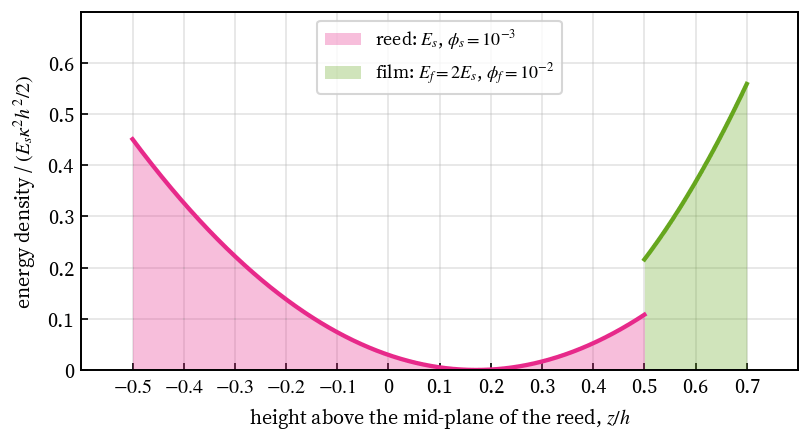

**The need.** A vibrating reed carries a bonded film on its upper face, one fifth as thick as the reed. The coated reed must reach a quality factor $Q$ of at least 300. You can afford one replacement, with moduli and thicknesses unchanged:

- **A:** a purer reed, with its loss cut tenfold to $\phi_s=10^{-4}$
- **B:** a better film, with its loss halved to $\phi_f=5\times10^{-3}$

Which do you order?

**What to extract.** The curves come from a layered-beam model of a reed bent to curvature $\kappa$. Here $h$ is the reed's thickness, $E_s$ and $E_f$ are the Young's moduli of reed and film, and $\phi_s$ and $\phi_f$ are their losses at the working frequency. Each shaded area is the elastic energy stored in that layer. For small losses, the loss of the whole is the energy-weighted mean,

$$\phi=(1-w)\,\phi_s+w\,\phi_f,\qquad Q=1/\phi,$$

where $w$ is the green area divided by the total. Neither replacement changes the curves, so one value of $w$ serves for both.

**Measure the areas.** Both curves are parabolas, for which Simpson's rule is exact: width/6 × (left height + 4 × middle height + right height). Read three heights on the magenta curve, at $z/h=-0.5$, 0 and 0.5, and three on the green one, at 0.5, 0.6 and 0.7. You should get areas near 0.113 and 0.075, so $w\approx0.40$.

The film is only a sixth of the total thickness. It earns its large share in two ways: it lies far from the unstretched plane, where the magenta curve touches zero, and it is stiffer. The stiffness alone makes the step at the bonded face, since the strain is continuous there.

**Compare the orders.**

| | $\phi$ | $Q$ |
|---|---|---|
| as drawn | $0.6\times10^{-3}+4.0\times10^{-3}=4.6\times10^{-3}$ | 217 |
| A | $0.06\times10^{-3}+4.0\times10^{-3}=4.06\times10^{-3}$ | 246 |
| B | $0.6\times10^{-3}+2.0\times10^{-3}=2.6\times10^{-3}$ | 385 |

**Choice: B.** Even a lossless reed would leave $Q$ at 250, because the film's contribution alone is $4.0\times10^{-3}$. The reed stores most of the energy, yet the film dissipates most of it.

**Margin.** The requirement allows $\phi=3.33\times10^{-3}$, so B leaves $0.73\times10^{-3}$ to spare. That reserve must cover what the model omits: losses in the clamp, the surrounding gas and the bonded interface, and those from heat flow. If these are negligible, the new film may have a loss of up to $6.8\times10^{-3}$ and still pass. Your reading of the areas is not critical either: with B, $w$ would have to exceed 0.58 before the design failed.